# Roller imprint: the pressure-impulse law in a two-cell nip

A roller with load $W$ per unit length passes at speed $U$ over a stamp on a Newtonian resist film. Lands of width $s$ cover a fraction $\varphi$ of the stamp. The film under each land thins from $h_0$ to $h_f$ according to

$$\frac{1}{h_f^2}-\frac{1}{h_0^2}=\frac{2W}{\varphi\,\eta\,s^2U},$$

where $\eta$ is the viscosity. The shape of the nip pressure profile drops out. A nip made of two cells, each with constant pressure, shows why.

## Premises and conventions

- The lands are long lines parallel to the roller axis. Resist flows across their width.
- The stamp is a foil that transmits the roller pressure locally. Each land stays flat and parallel to the substrate, and neither it nor the substrate slides sideways.
- The pitch $s/\varphi$ is much smaller than the nip, so the roller pressure is taken as uniform over one pitch.
- The film is thin, $h\ll s$, and sticks to both walls. Inertia is neglected, and $\eta$ is constant throughout the nip.
- The grooves are vented and not full. The resist at the land edges is at ambient pressure, and all pressures are measured from ambient.

The coordinate $x$ is the distance the roller has advanced relative to a given land. It runs from $-a$ at nip entry to $a$ at nip exit, so $dx=U\,dt$. The roller pressure $p(x)\ge 0$ is load per total stamp area, grooves included, and

$$W=\int_{-a}^{a}p(x)\,dx .$$

## How fast one land sinks

Let $y$ run across the land from $-s/2$ to $s/2$, let $q(y)$ be the pressure in the film, and let $V=-dh/dt$ be the sinking speed. The flow rate per unit line length between two sticking walls is

$$Q=-\frac{h^3}{12\eta}\frac{dq}{dy}.$$

Volume conservation and symmetry give $Q=Vy$. With $q=0$ at both edges,

$$q(y)=\frac{6\eta V}{h^3}\left(\frac{s^2}{4}-y^2\right),\qquad \int_{-s/2}^{s/2}q\,dy=\frac{\eta V s^3}{h^3}.$$

This force carries the roller load on one whole pitch, $p\,s/\varphi$. Therefore

$$-\frac{dh}{dt}=\frac{p\,h^3}{\varphi\,\eta\,s^2}
\quad\Longrightarrow\quad
\frac{d}{dt}\frac{1}{h^2}=K p,\qquad K=\frac{2}{\varphi\,\eta\,s^2}.$$

The variable $1/h^2$ grows at a rate proportional to pressure and independent of the thickness already reached. That is the step on which the law rests.

## The two-cell nip

Divide the nip into an entry cell and an exit cell, each of length $a$. A fraction $\beta$ of the load sits on the entry cell:

$$p_1=\frac{\beta W}{a},\qquad p_2=\frac{(1-\beta)W}{a},\qquad 0\le\beta\le1 .$$

A land spends the time $a/U$ in each cell. With $h_1$ the thickness at the boundary between the cells,

$$\frac{1}{h_1^2}=\frac{1}{h_0^2}+\beta\frac{KW}{U},\qquad
\frac{1}{h_f^2}=\frac{1}{h_1^2}+(1-\beta)\frac{KW}{U}.$$

Adding the two equations removes both $h_1$ and $\beta$:

$$h_f=\left(\frac{1}{h_0^2}+\frac{KW}{U}\right)^{-1/2}.$$

The load split changes the path of the film through the nip, but not its end point.

## Numbers for a low-viscosity thermoplastic resist

The roller advances 1 m in 60 s, so $U=$ 16.7 mm/s. The model resist has an assumed viscosity of 100 Pa s, and each cell has an assumed length of 1 mm. The exercise sets these conditions:

| Quantity | Value |
|---|---|
| Load per unit length $W$ | 2000 N/m |
| Land width $s$ | 5000 nm |
| Land fraction $\varphi$ | 0.5 |
| Initial film thickness $h_0$ | 200 nm |
| Groove depth $d$ | 500 nm |

The ratio $h_0/s$ is 0.040, and the ratio of pitch to nip length is 0.0050. The land spends 120 ms in the nip, under a mean roller pressure of 1 MPa.

Solving the cells one after the other gives:

| $\beta$ | $p_1$ (MPa) | $p_2$ (MPa) | $h_1$ (nm) | $h_f$ (nm) |
|---|---|---|---|---|
| 1/4 | 0.500 | 1.50 | 117 | 67.9 |
| 1/2 | 1 | 1 | 90.9 | 67.9 |
| 3/4 | 1.50 | 0.500 | 76.9 | 67.9 |

The thickness at mid-nip depends on the split. The final thickness is the same in all three rows.

**Groove check.** When a land sinks by $h_0-h_f$, the groove ceiling drops by the same amount. The displaced resist raises the mean level in the groove by $\varphi(h_0-h_f)/(1-\varphi)$. Free volume therefore remains if

$$d>\frac{h_0-h_f}{1-\varphi}.$$

The right side is 264 nm here, below the groove depth.

## Comparison with the general statement

For any integrable profile $p(x)$, the rate equation integrates directly:

$$\frac{1}{h_f^2}-\frac{1}{h_0^2}
=K\int p\,dt
=\frac{K}{U}\int_{-a}^{a}p(x)\,dx
=\frac{KW}{U}.$$

The quantity $\int p\,dt=W/U$ is the pressure impulse, here 120 kPa s. The two-cell model gives the same right side, with the integral replaced by $p_1a+p_2a=W$. Its final thickness is thus that of every profile with the same $W/U$, given the same film and stamp.

A smooth example is the semi-elliptic profile

$$p(x)=\frac{2W}{\pi a}\sqrt{1-\frac{x^2}{a^2}} .$$

Its integral is $W$, so it leaves the same 67.9 nm. Because it is symmetric, half the impulse has acted when the roller is directly above the land. The thickness there equals $h_1$ in the row $\beta=1/2$.

The film thickness $h$ under a land is plotted against the roller position $x/a$ for the three load splits and the semi-elliptic profile, all with $W=$ 2000 N/m, $U=$ 16.7 mm/s, $\eta=$ 100 Pa s, $h_0=$ 200 nm, $s=$ 5000 nm and $\varphi=$ 0.5. The four paths separate inside the nip and meet again at its exit, at $h_f=$ 67.9 nm. The semi-elliptic path crosses that of the even split at $x=0$.

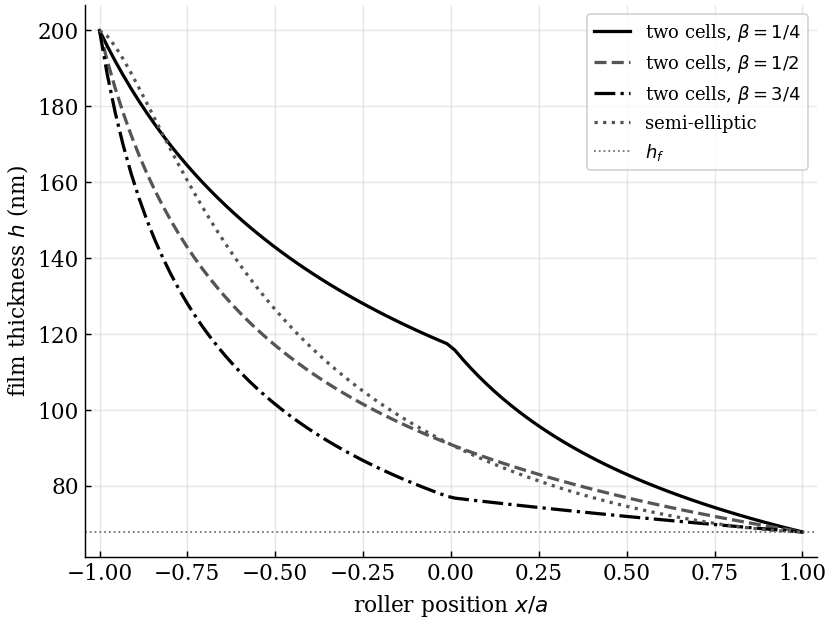

In the limit $\varphi\to1$, with the grooves still vented and not full, the law becomes

$$\frac{1}{h_f^2}-\frac{1}{h_0^2}=\frac{2W}{\eta s^2U}.$$

At smaller $\varphi$ the same roller load rests on less land area, which raises the land pressure by $1/\varphi$.

## Why the Newtonian premise matters

Suppose instead that the sinking speed were $C\,p^2g(h)$, with $C$ and $g$ positive. The two-cell nip would then give

$$\int_{h_f}^{h_0}\frac{dh}{g(h)}=\frac{CW^2}{aU}\left[\beta^2+(1-\beta)^2\right].$$

The bracket is 1/2 for an even split and 5/8 for $\beta=1/4$. The uneven nip would leave a thinner film at the same load and speed. Shape independence therefore needs a sinking speed linear in pressure, as the Newtonian film supplies.

## Using the law

**Choosing the load.** For a target thickness $h_t<h_0$,

$$W_t=\frac{\varphi\,\eta\,s^2U}{2}\left(\frac{1}{h_t^2}-\frac{1}{h_0^2}\right).$$

A target of 50 nm at the same speed needs 3910 N/m in this model. The groove condition then requires a depth above 300 nm, which the stamp also meets.

**Changing the speed.** Load and speed enter through $W/U$. Doubling both leaves $h_f$ unchanged.

**Starting with a thicker film.** Since $1/h_0^2$ is positive,

$$h_f<\sqrt{\frac{\varphi\,\eta\,s^2U}{2W}} .$$

For the original load this bound is 72.2 nm. It holds for any initial thickness that satisfies the premises, including the condition that the grooves do not fill.